Reading a polarisation difference from the fields at a ZnO stacking boundary

LECTURER: Wurtzite layers (W) and zincblende layers (Z) of ZnO alternate along z in a periodic superlattice. In both, the bond parallel to z runs upward from Zn to O. We look at the boundary where +z leads from W to Z. The layers share the in-plane lattice constant a = 3.25 Å, a compiled room-temperature value for wurtzite (arXiv). The zincblende layer is assumed cubic. Your task is to infer the polarisation difference between the layers and their relative permittivity from the fields in three computed superlattices.

STUDENT: Three superlattices with the same boundary would give the same field jump three times.

LECTURER: The boundaries differ. The lateral supercell holds s = 36 primitive cells. Run n = 0 is the untouched boundary. In run n = +1 one Zn core of charge +2e per supercell at our boundary is replaced by a core of charge +3e, and one at the opposite boundary by a core of charge +1e. Run n = −1 swaps the two. In every run the same number of orbitals is filled at each boundary, and a gap separates filled from empty states. The data are made for this exercise and rounded:

n | E_W (V/nm) | E_Z (V/nm)
−1 | 0.597 | -0.581
0 | 0.268 | -0.269
+1 | -0.048 | 0.053

The fields are z components inside the layers, averaged over planes and over one crystal period. Each has an independent standard uncertainty u_E = 0.004 V/nm, rounding included.

STUDENT: Fields give me charge through Gauss's law. Why should that charge know anything about a bulk polarisation?

LECTURER: Count it. Represent the electrons by Wannier orbitals, each with charge −e and a centre. Take a crystal that ends at the top, with a bulk cell of height h and base area A. Cut it at some height, add the charge above the cut, and average over cuts spread through one cell. That average is the macroscopic surface charge. Whole bulk cells above the cut are neutral. In the cell being cut, a charge q_i at height z_i above the cell's base lies above the cut for a fraction z_i/h of the positions. It contributes q_i z_i/h. Divided by A, the sum is the cell's dipole per volume, which is P_z.

STUDENT: Orbitals are smeared out. Some stick out of their cell.

LECTURER: Add the contributions of all periodic copies of an orbital. Deep in the crystal, that sum is linear in the orbital's height, so smearing about a centre leaves it unchanged.

STUDENT: And the disturbed layer at the very top?

LECTURER: It adds cores and orbitals. In an insulating surface each orbital is full or empty, so the addition is an integer number of e per surface cell. Hence, with outward normal n̂,

σ = P·n̂ modulo e/A.

For a commensurate insulating boundary, put one cut below it and one above. The lower side contributes P₁·n̂ and the upper side −P₂·n̂:

σ = (P₁ − P₂)·n̂ modulo e/A, with n̂ from 1 to 2 and A the area of the common cell.

STUDENT: "Modulo" sounds like an excuse. You can add anything you like.

LECTURER: We can add integers, and we shall use them as a ruler. The primitive cell has A = (√3/2)a² = 9.15 Å², so e/A = 1.75 C/m². In the supercell the step is q = e/(sA) = 0.0487 C/m². At fixed polarisation in both layers, replacing one core with the filled orbitals unchanged moves the boundary charge by exactly one such step.

STUDENT: But the fields polarise the layers, so P itself changes from run to run.

LECTURER: Include that. Assume linear response with one relative permittivity ε for both layers and all runs:

P_W = P_W⁰ + ε₀(ε − 1)E_W, P_Z = P_Z⁰ + ε₀(ε − 1)E_Z.

The superscript 0 means zero macroscopic field. Gauss's law at the boundary reads ε₀(E_Z − E_W) = P_W − P_Z + nq. Write J = E_Z − E_W and ΔP = P_W⁰ − P_Z⁰, with the branch of ΔP chosen so that the untouched boundary has n = 0. Moving the induced parts to the left gives

ε₀ε J_n = ΔP + nq.

STUDENT: So J is a straight line in n. Slope and intercept, two unknowns.

LECTURER: Write J_n = α + βn, with α = ΔP/(ε₀ε) and β = q/(ε₀ε). The values n = −1, 0, +1 sum to zero, so least squares decouples:

α = (J₋ + J₀ + J₊)/3, β = (J₊ − J₋)/2.

STUDENT: From the table, J₋ = -1.178, J₀ = -0.537 and J₊ = 0.101 V/nm. That gives α = -0.5380 V/nm and β = 0.6395 V/nm.

LECTURER: Then the two parameters follow:

ΔP = qα/β = −0.0409 C/m²,
ε = q/(ε₀β) = 8.59.

The minus sign says that, on this branch, the wurtzite polarisation lies below the zincblende one along +z. Both values belong to the exercise's data.

STUDENT: Any two parameters can be tuned to data. What did you test?

LECTURER: Three points, two parameters, so one combination is left. The line requires (J₊ − J₀) − (J₀ − J₋) = 0. With u_J = u_E√2 = 0.00566 V/nm, that combination has standard uncertainty u_J√6 = 0.0139 V/nm. The data give -0.003 V/nm, which is within it.

The fitted line crosses J = 0 between n = 0 and n = +1, at n = 0.84, so no whole number of steps cancels the field jump. The plot shows this line, α + βn, with the three jumps from the table, all for a supercell of s = 36 primitive cells.

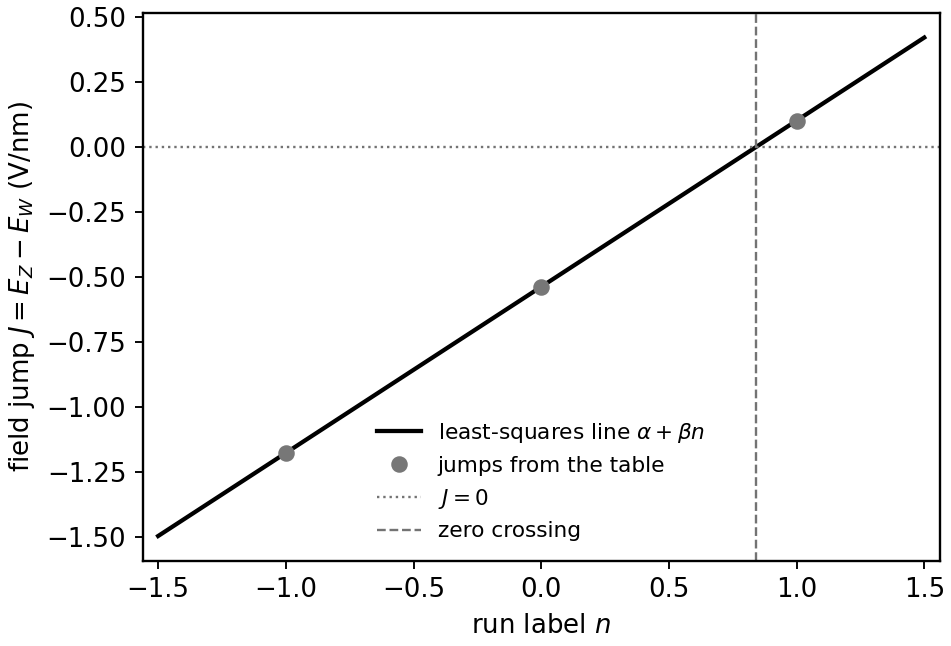

STUDENT: Now the errors. I would add the relative errors of α and β in quadrature.

LECTURER: You may, because they are uncorrelated: their variances are u_J²/3 and u_J²/2, and their covariance is zero. To first order,

δ(ΔP) = (q/β)[δα − (α/β)δβ], δε/ε = −δβ/β.

Squaring and averaging,

u(ΔP) = (q u_J/β) √(1/3 + α²/(2β²)) = 3.6 × 10⁻⁴ C/m²,
u(ε) = ε u_J/(√2 β) = 0.054.

STUDENT: Both formulas contain β. The two results cannot be independent.

LECTURER: They are not. The common δβ gives the correlation coefficient

r = [α/(√2 β)] / √(1/3 + α²/(2β²)) = −0.72.

If you later form a product such as ε ΔP, you must carry r along.

STUDENT: Would a larger step q help? A smaller supercell would give one.

LECTURER: Substitute q/β = ε₀ε and α/β = ΔP/q:

u(ΔP) = ε₀ε u_J √(1/3 + (ΔP/q)²/2).

A larger q shrinks the second term, as long as the runs stay insulating and linear. The first term remains, so for this ε and u_J the uncertainty cannot fall below ε₀ε u_J/√3 = 2.5 × 10⁻⁴ C/m².

STUDENT: You also trusted the lattice constant.

LECTURER: Since q ∝ 1/a², a shift δa changes both ΔP and ε by the fraction −2δa/a. For an assumed bound of 0.005 Å on |δa|, that is at most 1.3 × 10⁻⁴ C/m² in ΔP and 0.026 in ε. Each is smaller than the corresponding uncertainty from the fields.

STUDENT: Here is my real objection. You assumed one permittivity for two different crystals.

LECTURER: Let them be ε_W and ε_Z. Gauss's law then gives ε₀(ε_Z E_Z − ε_W E_W) = ΔP + nq. Suppose the field jump divides between the layers in the same proportion in every run: E_W = −wJ and E_Z = (1 − w)J. The left side becomes ε₀J[(1 − w)ε_Z + wε_W]. So our ε is a weighted mean of the two, and ΔP = qα/β is unchanged.

STUDENT: Then let me relabel the runs 4, 5, 6 instead of −1, 0, 1. The spacing is the same, so ε stays, but ΔP drops by 5q. Your answer is arbitrary.

LECTURER: The untouched boundary forbids it. It repeats with the primitive area A, so its integer counts steps of e/A, and each of those is s steps of q. You may shift the labels by multiples of s. The data therefore fix ΔP modulo e/A, which is all that the formal bulk polarisations define.

STUDENT: And if an orbital at the boundary were partly filled?

LECTURER: Then the charge could change by a fraction of q, the label n would no longer be an integer, and the ruler would be lost. That is where the insulating premise enters.

STUDENT: Fine. But a difference between two crystals tells me nothing about a free surface.

LECTURER: It does once one of the two is known. In the zincblende model, take Zn cores of charge +2e and filled shells of charge −2e on O. Tetrahedral symmetry puts the centre of each filled shell on its nucleus. In a bilayer of height d, choose the cell with O a distance d/4 below Zn. Its dipole is 2e·d/4 and its volume is Ad, so P_Z⁰ = (1/2)e/A modulo e/A.

STUDENT: I could pair Zn with the O atom above it, at (3/4)d.

LECTURER: You would get −(3/2)e/A, which differs by 2e/A and is the same value modulo e/A. Now add our result:

P_W⁰ = (1/2)e/A + ΔP modulo e/A.

In units of e/A this is 1/2 + α/(sβ) = 0.4766, with standard uncertainty 2 × 10⁻⁴. The lattice constant has dropped out.

STUDENT: So an insulating wurtzite surface facing +z, with the primitive surface cell and no field inside, carries that charge?

LECTURER: That charge plus any integer, in units of e/A. The number lies between 0 and 1, so no integer brings the charge to zero.

STUDENT: Then the surface can never get rid of most of it.

LECTURER: Enlarge its cell. In a surface cell made of four primitive cells, remove one Zn core of charge +2e from the top layer and keep the shells on O filled. This changes the charge by −(2/4)e/A = −(1/2)e/A. If that surface is insulating, what remains at zero internal field is

σ = (1/2)e/A + ΔP − (1/2)e/A = ΔP = −0.0409 C/m².

The number inferred at the buried boundary is the charge left on this free surface.